# Pull-in of a clamped-clamped beam: a false safe voltage and the true upper bound

## Model and averaging identity

A beam of length $L$, width $b$ and thickness $t$ is clamped at both ends, across a vacuum gap $g$ from a fixed electrode. We take a linear Euler–Bernoulli beam with Young's modulus $E$ and bending rigidity $D=Ebt^3/12$, no axial force (neither residual stress nor stretching), and a local parallel-plate load without fringing. At voltage $V$ the deflection $w(x)$, positive toward the electrode, obeys

$$D\,\frac{d^4w}{dx^4}=\frac{\varepsilon_0 bV^2}{2(g-w)^2}.$$

With $\xi=x/L$, $u=w/g$ and primes for $d/d\xi$,

$$u''''=\lambda f(u),\qquad f(u)=\frac{1}{(1-u)^2},\qquad \lambda=\frac{\varepsilon_0 bV^2L^4}{2Dg^3}.\tag{1}$$

A static solution is smooth, has $u=u'=0$ at both ends, and has $u<1$ throughout. The pull-in load $\lambda_{PI}$, reached at voltage $V_{PI}$, is the largest $\lambda$ on the branch of solutions that starts from the flat beam.

The lowest clamped eigenvalue of $d^4/dx^4$ is $\mu_1=\beta^4/L^4$, where $\beta$ = 4.730 is the first positive root of $\tan(\beta/2)+\tanh(\beta/2)=0$. Its mode satisfies $\varphi''''=\beta^4\varphi$ and is

$$\varphi=\frac{\beta}{4\tanh(\beta/2)}\left[\frac{\cosh\beta(\xi-\frac12)}{\cosh(\beta/2)}-\frac{\cos\beta(\xi-\frac12)}{\cos(\beta/2)}\right].$$

Since $\pi/2<\beta/2<\pi$, we have $\varphi'''>0$ on the right half. The slope, zero at the centre and at the clamp, is therefore negative between them, and by symmetry $\varphi>0$ inside the span. Also $\int_0^1\varphi\,d\xi=1$, so $\varphi$ defines a weighted average $\langle q\rangle=\int_0^1 q\varphi\,d\xi$. Write $\bar u=\langle u\rangle$.

Multiply (1) by $\varphi$ and integrate by parts four times. The boundary terms vanish because both functions are clamped, leaving

$$\beta^4\bar u=\lambda\,\langle f(u)\rangle.\tag{2}$$

Our example is a model polysilicon beam with assumed values $E$ = 160 GPa, $L$ = 300 µm, $b$ = 10 µm, $t$ = 2 µm and $g$ = 1 µm.

## The wrong attempt

**This attempt is wrong, and so is its answer.** Average the deflection first and evaluate the load at that average. Suppose that this overstates the load, because it moves the parts near the clamps closer to the electrode:

$$\langle f(u)\rangle\le f(\bar u).\qquad\text{(wrong)}\tag{W1}$$

Then (2) gives

$$\lambda\ge\beta^4\bar u(1-\bar u)^2.\qquad\text{(wrong)}\tag{W2}$$

The right side peaks at $\bar u=1/3$, where it equals $\lambda_B=4\beta^4/27$ = 74.2. A branch passing through that deflection would have to reach at least this load, so

$$V_{PI}\ge V_B,\qquad V_B=\sqrt{\frac{8\mu_1Dg^3}{27\,\varepsilon_0 b}}.\qquad\text{(wrong inequality)}\tag{W3}$$

**Wrong answer:** the beam cannot pull in below 14.85 V.

## The symptom

Solve (1) with the load evaluated point by point. With $s=2\xi-1$, expand $u$ in the six clamped polynomials $s^{2k+4}-(k+2)s^2+k+1$, for $k=0,\dots,5$. Impose (1) at the midpoints of twelve equal segments, which gives six conditions by symmetry. Prescribe $\bar u$ and iterate: evaluate $f$ on the current shape, solve the linear problem for a new shape, and choose $\lambda$ to restore $\bar u$.

| $\bar u$ | Computed $\lambda$ | Least $\lambda$ allowed by (W2) |
|---|---|---|
| 0.28 | 69.8 | 72.7 |
| 0.30 | 70.1 | 73.6 |
| 0.32 | 69.9 | 74.1 |
| 1/3 | 69.5 | 74.2 |

Every row violates (W2). A parabola through the first three rows puts the maximum at $\lambda_{PI}$ = 70.1, near $\bar u$ = 0.30. The beam pulls in at 14.44 V, inside the range declared safe.

## The faulty line

The fault is (W1). For any $u<1$ and $m<1$, the load differs from its tangent at $m$ by

$$f(u)-f(m)-\frac{2(u-m)}{(1-m)^3}=\frac{(u-m)^2(3-m-2u)}{(1-m)^3(1-u)^2}\ge0.$$

Set $m=\bar u$ and average with the positive weight $\varphi$. The term linear in $u-\bar u$ drops out, giving Jensen's inequality for this convex load:

$$\langle f(u)\rangle\ge f(\bar u).\tag{3}$$

Equality requires a constant $u$, which cannot satisfy (1) for $\lambda>0$. Averaging the deflection first therefore understates the load: the narrow gap at midspan adds more than the wide gap near the clamps removes. For the computed shape with $\bar u=1/3$, $\langle f(u)\rangle$ = 2.40, whereas $f(\bar u)=9/4$.

## The mended derivation

Suppose a static solution exists for $\lambda>0$. Equation (2) makes $\bar u$ positive, and $u<1$ makes $\bar u<1$. Combining (2) and (3),

$$\lambda=\frac{\beta^4\bar u}{\langle f(u)\rangle}<\beta^4\bar u(1-\bar u)^2\le\frac{4\beta^4}{27}.$$

The last step follows from

$$\frac4{27}-\bar u(1-\bar u)^2=\frac{(1-3\bar u)^2(4-3\bar u)}{27}\ge0.$$

Dividing by $L^4$ shows that, under the premises of (1), **no static solution exists if**

$$\boxed{\frac{\varepsilon_0 bV^2}{2Dg^3}>\frac{4\mu_1}{27}}$$

Hence $V_{PI}\le V_B$. The expression for $V_B$ survives, but as an upper bound. A switch driven above $V_B$ has no static state clear of the electrode, while a sensor biased below $V_B$ may still pull in.

How far below the bound does the beam's actual load lie? The plot compares the computed $\lambda$ with $\beta^4\bar u(1-\bar u)^2$ as functions of $\bar u$; neither depends on the beam's dimensions or modulus. The computed branch stays below the bound, by a margin that grows with deflection, and turns over at $\lambda_{PI}$ = 70.1 near $\bar u$ = 0.30, short of the bound's peak $\lambda_B$ = 74.2 at $\bar u=1/3$.

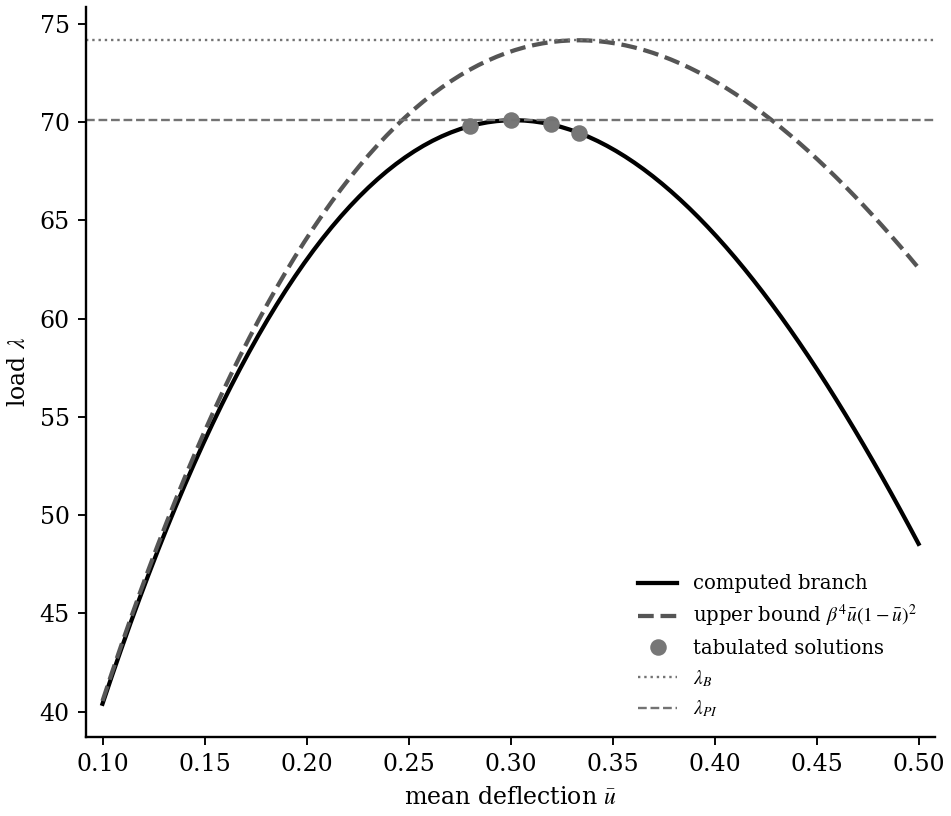

## Size of the error

| Quantity in the model beam | Claimed safe limit | Computed pull-in | Overestimate |
|---|---|---|---|
| Load $\lambda$ | 74.2 | 70.1 | 5.8 % |
| Voltage | 14.85 V | 14.44 V | 2.9 % |

The wrong attempt declares safe a window of 0.41 V in which the model beam has already pulled in. Since all dimensions and the modulus enter (1) through $\lambda$, the ratio $V_B/V_{PI}=\sqrt{\lambda_B/\lambda_{PI}}$ is the same for every clamped-clamped beam obeying these premises.